\section{Global operators for contact densities and for $p^4$}

Atomic units are used. Two electrons move in the field of a fixed nucleus of charge $Z$,
\begin{equation}
H=-\tfrac12\nabla_1^2-\tfrac12\nabla_2^2+V,\qquad
V=-\frac{Z}{r_1}-\frac{Z}{r_2}+\frac1{r_{12}},\qquad H\psi=E\psi ,
\label{eq:H}
\end{equation}
where $\psi(\mathbf r_1,\mathbf r_2)$ is a real, normalised bound state. Sums over $j$ run over both electrons, $\mathbf l_1=-i\,\mathbf r_1\times\nabla_1$, and $\partial V/\partial r_1$ is taken at fixed direction of $\mathbf r_1$ and fixed $\mathbf r_2$. The symbols $\langle p_i^4\rangle$ and $\langle l_1^2/r_1^3\rangle$ stand for $\langle\nabla_i^2\psi|\nabla_i^2\psi\rangle$ and $\langle\mathbf l_1\psi|r_1^{-3}|\mathbf l_1\psi\rangle$. Then
\begin{align}
4\pi\langle\delta(\mathbf r_1)\rangle&=4\Big\langle\frac{E-V}{r_1}\Big\rangle-2\sum_j\Big\langle\nabla_j\psi\Big|\frac1{r_1}\Big|\nabla_j\psi\Big\rangle, \label{eq:D1}\\
4\pi\langle\delta(\mathbf r_{12})\rangle&=2\Big\langle\frac{E-V}{r_{12}}\Big\rangle-\sum_j\Big\langle\nabla_j\psi\Big|\frac1{r_{12}}\Big|\nabla_j\psi\Big\rangle, \label{eq:D12}\\
2\pi\langle\delta(\mathbf r_1)\rangle&=\Big\langle\frac{\partial V}{\partial r_1}-\frac{l_1^2}{r_1^3}\Big\rangle, \label{eq:HSF}\\
\sum_i\langle p_i^4\rangle&=4\langle(E-V)^2\rangle-2\langle\nabla_1^2\psi|\nabla_2^2\psi\rangle. \label{eq:p4}
\end{align}
Equations \eqref{eq:D1}, \eqref{eq:D12} and \eqref{eq:p4} are Drachman's forms; \eqref{eq:HSF} is that of Hiller, Sucher and Feinberg. Each replaces a local or highly singular operator by integrals over all space.

\subsection{First derivation: Green's identity and the radial equation}

\paragraph{Contact densities.} Let $\rho=\psi^2$. For fixed $\mathbf r_2$, apply Green's second identity to $1/r_1$ and $\rho$ outside the sphere $r_1=s$. There $1/r_1$ is harmonic, and the outward normal of the region points to the nucleus, so
\begin{equation}
\int_{r_1>s}\frac{\nabla_1^2\rho}{r_1}\,d^3r_1
=-\oint_{r_1=s}\Big(\frac1s\frac{\partial\rho}{\partial r_1}+\frac{\rho}{s^2}\Big)dS
\;\longrightarrow\;-4\pi\rho(0,\mathbf r_2)\qquad(s\to0).
\label{eq:green}
\end{equation}
The first surface term vanishes because $\partial\rho/\partial r_1$ is bounded and the area is $4\pi s^2$. The same bound removes the flux through a small sphere around $\mathbf r_1=\mathbf r_2$. Since $1/r_1$ does not depend on $\mathbf r_2$, the integral of $\nabla_2^2\rho/r_1$ over $\mathbf r_2$ is zero. Adding the two electrons gives
\begin{equation}
4\pi\langle\delta(\mathbf r_1)\rangle=-\int\frac1{r_1}\sum_j\nabla_j^2\rho\;d^3r_1d^3r_2,\qquad
\sum_j\nabla_j^2\rho=2\psi\sum_j\nabla_j^2\psi+2\sum_j|\nabla_j\psi|^2 .
\label{eq:sum}
\end{equation}
Inserting $\sum_j\nabla_j^2\psi=-2(E-V)\psi$ yields \eqref{eq:D1}.

With $1/r_{12}$ in place of $1/r_1$, the step \eqref{eq:green} works in the variable $\mathbf r_1$ around $\mathbf r_2$ and equally in $\mathbf r_2$ around $\mathbf r_1$. Both electrons now contribute, the left side becomes $8\pi\langle\delta(\mathbf r_{12})\rangle$, and division by 2 gives \eqref{eq:D12}.

\paragraph{The force form.} Put $u=r_1\psi$. The Schr\"odinger equation becomes $(h-E)u=0$ with
\begin{equation}
h=-\frac12\frac{\partial^2}{\partial r_1^2}+\frac{l_1^2}{2r_1^2}-\frac12\nabla_2^2+V .
\end{equation}
Write a prime for $\partial/\partial r_1$. Differentiation gives
\begin{equation}
(h-E)u'=-\Big(\frac{\partial V}{\partial r_1}-\frac{l_1^2}{r_1^3}\Big)u .
\label{eq:du}
\end{equation}
Multiply by $u$, subtract $u'(h-E)u=0$, and integrate over $r_1$, the directions $\Omega_1$ and $\mathbf r_2$. The angular part, $\nabla_2^2$ and $V$ cancel by symmetry. The radial part leaves
\begin{equation}
-\frac12\int d\Omega_1d^3r_2\,\big[uu''-u'^2\big]_{r_1=0}^{\infty}
=-\frac12\int d\Omega_1d^3r_2\,\psi(0,\mathbf r_2)^2=-2\pi\langle\delta(\mathbf r_1)\rangle ,
\end{equation}
because $uu''\to0$ and $u'\to\psi$ as $r_1\to0$. The right side of \eqref{eq:du} integrates to $-\langle\partial V/\partial r_1-l_1^2/r_1^3\rangle$, which proves \eqref{eq:HSF}.

\paragraph{The fourth power.} Take the inner product of $\nabla_1^2\psi=-2(E-V)\psi-\nabla_2^2\psi$ with $\nabla_1^2\psi$, do the same with the labels exchanged, and add:
\begin{equation}
\sum_i\langle p_i^4\rangle=-2\Big\langle(E-V)\psi\Big|\sum_j\nabla_j^2\psi\Big\rangle-2\langle\nabla_1^2\psi|\nabla_2^2\psi\rangle .
\end{equation}
One more use of the Schr\"odinger equation gives \eqref{eq:p4}.

\subsection{Second derivation: momentum transfer}

\paragraph{Contact densities.} Let $\mathbf p_j=-i\nabla_j$ and $U=e^{i\mathbf k\cdot\mathbf r_1}$, so that $\mathbf p_1U=U(\mathbf p_1+\mathbf k)$ while $\mathbf p_2$ commutes with $U$. Hence
\begin{equation}
\sum_j\big(p_j^2U+Up_j^2-2\,\mathbf p_j\cdot U\mathbf p_j\big)=k^2U .
\end{equation}
In the state $\psi$, where $\sum_jp_j^2\psi=2(E-V)\psi$, this reads
\begin{equation}
k^2\langle U\rangle=4\langle(E-V)U\rangle-2\sum_j\langle\nabla_j\psi|U|\nabla_j\psi\rangle .
\label{eq:k}
\end{equation}
Multiply by $1/(2\pi^2k^2)$ and integrate over $\mathbf k$, using
\begin{equation}
\frac1r=\frac1{2\pi^2}\int\frac{e^{i\mathbf k\cdot\mathbf r}}{k^2}\,d^3k,\qquad
\delta(\mathbf r)=\frac1{(2\pi)^3}\int e^{i\mathbf k\cdot\mathbf r}\,d^3k .
\end{equation}
The result is \eqref{eq:D1}. For $U=e^{i\mathbf k\cdot(\mathbf r_1-\mathbf r_2)}$ both momenta are shifted, by $\mathbf k$ and $-\mathbf k$. The left side of \eqref{eq:k} becomes $2k^2\langle U\rangle$, and the same integration followed by division by 2 gives \eqref{eq:D12}.

\paragraph{The force form.} Return to $U=e^{i\mathbf k\cdot\mathbf r_1}$ and define $C=[H,U]=U(\mathbf k\cdot\mathbf p_1+k^2/2)$. In an eigenstate $\langle[H,C]\rangle=0$, that is,
\begin{equation}
\big\langle U(\mathbf k\cdot\mathbf p_1+\tfrac12k^2)^2\big\rangle+i\langle U\,\mathbf k\cdot\nabla_1V\rangle=0 .
\end{equation}
Moving $U$ to the left also gives
\begin{equation}
(\mathbf k\cdot\mathbf p_1)U(\mathbf k\cdot\mathbf p_1)=U\big[(\mathbf k\cdot\mathbf p_1+\tfrac12k^2)^2-\tfrac14k^4\big] .
\end{equation}
Elimination of the squared bracket leaves
\begin{equation}
-i\langle U\,\mathbf k\cdot\nabla_1V\rangle=\langle\mathbf k\cdot\nabla_1\psi|U|\mathbf k\cdot\nabla_1\psi\rangle+\tfrac14k^4\langle U\rangle .
\label{eq:kforce}
\end{equation}
Let $\hat{\mathbf r}=\mathbf r/r$, with components labelled $a,b$. Then
\begin{equation}
\hat r_a=-\frac{i}{\pi^2}\int\frac{k_a}{k^4}e^{i\mathbf k\cdot\mathbf r}\,d^3k,\qquad
\frac{\delta_{ab}-\hat r_a\hat r_b}{r}=\frac1{\pi^2}\int\frac{k_ak_b}{k^4}e^{i\mathbf k\cdot\mathbf r}\,d^3k .
\label{eq:rhat}
\end{equation}
Doing the angular integral first turns the first formula into $\hat r_a\,(4/\pi)\int_0^\infty j_1(x)\,dx/x$, with the spherical Bessel function $j_1$; this last integral is $\pi/4$. The second formula is the gradient of the first. Multiplying \eqref{eq:kforce} by $1/(\pi^2k^4)$ and integrating gives
\begin{equation}
\Big\langle\frac{\partial V}{\partial r_1}\Big\rangle=\int\frac{|\nabla_1\psi|^2-(\partial\psi/\partial r_1)^2}{r_1}\,d^3r_1d^3r_2+2\pi\langle\delta(\mathbf r_1)\rangle .
\end{equation}
The numerator is $|\mathbf l_1\psi|^2/r_1^2$, so this is \eqref{eq:HSF}.

\paragraph{The fourth power.} Let $\phi(\mathbf p_1,\mathbf p_2)$ be the unitary Fourier transform of $\psi$. Then $(p_1^2+p_2^2)\phi$ is the transform of $2(E-V)\psi$, and Plancherel's theorem gives
\begin{equation}
\int(p_1^2+p_2^2)^2|\phi|^2\,d^3p_1d^3p_2=4\langle(E-V)^2\rangle .
\end{equation}
Expanding the square and identifying $\int p_1^2p_2^2|\phi|^2d^3p_1d^3p_2$ with $\langle\nabla_1^2\psi|\nabla_2^2\psi\rangle$ gives \eqref{eq:p4}.

\subsection{What each route assumes}

Both routes assume an eigenstate of \eqref{eq:H}.

The first works pointwise. It assumes that $\psi$ is real and continuous, that its first derivatives are bounded, that its second derivatives grow no faster than the inverse distance to the nearest coalescence of two particles, and that $\psi$ and these derivatives decay exponentially. The surface terms at coalescences and at infinity then vanish, except those kept above.

The second works with integrals. It assumes that $\psi$ has square-integrable second derivatives, so that $C\psi$ has square-integrable first derivatives and $\langle[H,C]\rangle$ may be evaluated as a quadratic form. It further assumes continuous densities of $\mathbf r_1$ and $\mathbf r_{12}$ whose Fourier transforms are integrable, and that the $\mathbf k$ integrals, taken over $k<K$ with $K\to\infty$, may be exchanged with the expectation values. It does not use the reality of $\psi$.

\subsection{Darwin term of Be$^{2+}$}

Define the Darwin energy as $E_{\mathrm D}=\frac{\alpha^2}{8}\langle\sum_i\nabla_i^2V\rangle$, with $\alpha$ the fine-structure constant. For a spatially symmetric state,
\begin{equation}
E_{\mathrm D}=\pi\alpha^2\big[Z\langle\delta(\mathbf r_1)\rangle-\langle\delta(\mathbf r_{12})\rangle\big].
\label{eq:ED}
\end{equation}
As a model of the ground state take the trial function $\psi=(\zeta^3/\pi)e^{-\zeta(r_1+r_2)}$. Its energy $\zeta^2-2Z\zeta+\frac58\zeta$ is lowest at $\zeta=Z-\frac5{16}$, where $E=-\zeta^2$. For $Z=4$ this gives $\zeta=$ 3.6875. Direct evaluation gives $\langle\delta(\mathbf r_1)\rangle=\zeta^3/\pi$ and $\langle\delta(\mathbf r_{12})\rangle=\zeta^3/(8\pi)$. The global forms need
\begin{equation}
\begin{gathered}
\Big\langle\frac1{r_1}\Big\rangle=\zeta,\quad \Big\langle\frac1{r_1^2}\Big\rangle=2\zeta^2,\quad \Big\langle\frac1{r_1r_2}\Big\rangle=\zeta^2,\\
\Big\langle\frac1{r_{12}}\Big\rangle=\frac{5\zeta}8,\quad \Big\langle\frac1{r_1r_{12}}\Big\rangle=\frac{3\zeta^2}4,\quad \Big\langle\frac1{r_{12}^2}\Big\rangle=\frac{2\zeta^2}3 .
\end{gathered}
\end{equation}
With $|\nabla_j\psi|^2=\zeta^2\psi^2$, the right sides of \eqref{eq:D1} and \eqref{eq:D12} are
\begin{align}
G_1&=4\big(E\zeta+3Z\zeta^2-\tfrac34\zeta^2\big)-4\zeta^3,\\
G_{12}&=2\big(\tfrac58E\zeta+\tfrac32Z\zeta^2-\tfrac23\zeta^2\big)-\tfrac54\zeta^3 .
\end{align}
The global column below uses $G_1/4\pi$ and $G_{12}/4\pi$ in \eqref{eq:ED}.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Direct & Global\\
\hline
$\langle\delta(\mathbf r_1)\rangle$ / $a_0^{-3}$ & 15.96 & 16.77\\
$\langle\delta(\mathbf r_{12})\rangle$ / $a_0^{-3}$ & 1.995 & 1.567\\
$E_{\mathrm D}$ / meV & 281.5 & 298.3\\
\hline
\end{tabular}
\end{center}

The columns differ because the trial function is not an eigenstate. Put $\chi=(H-E)\psi$; then $\sum_j\nabla_j^2\psi=-2(E-V)\psi-2\chi$, and \eqref{eq:sum} with its counterpart for $r_{12}$ gives
\begin{equation}
G_1-4\pi\langle\delta(\mathbf r_1)\rangle=-4\Big\langle\frac{\psi}{r_1}\Big|\chi\Big\rangle,\qquad
G_{12}-4\pi\langle\delta(\mathbf r_{12})\rangle=-2\Big\langle\frac{\psi}{r_{12}}\Big|\chi\Big\rangle .
\end{equation}
Here $\chi=\big[1/r_{12}-\frac5{16}(1/r_1+1/r_2)\big]\psi$. The global form raises the density at the nucleus and lowers the density at electron coalescence. Both changes raise the model's Darwin energy, together by 16.7 meV.

The ratio of the global to the direct value is plotted against the nuclear charge $Z$ for both contact densities and for the Darwin energy, with $\zeta=Z-\frac5{16}$ at each $Z$. All three ratios move towards 1 as $Z$ grows. The density at electron coalescence has the largest relative discrepancy throughout the range, while the Darwin energy stays much closer to the density at the nucleus.

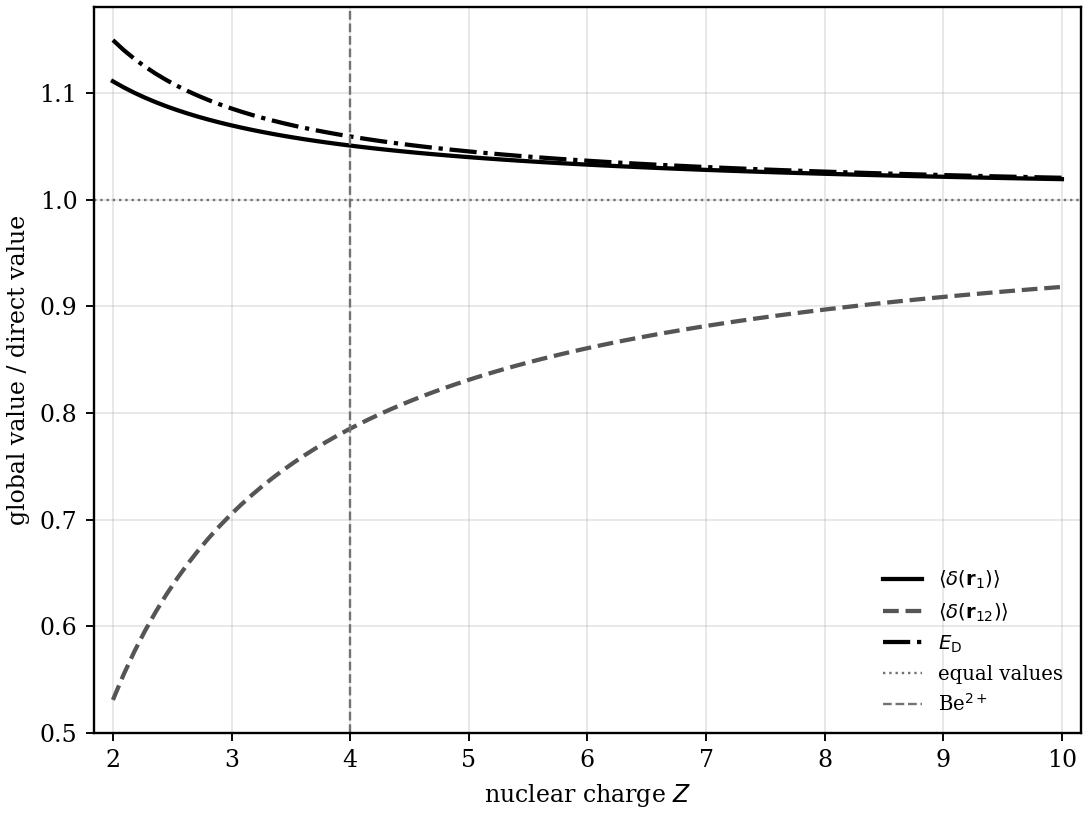

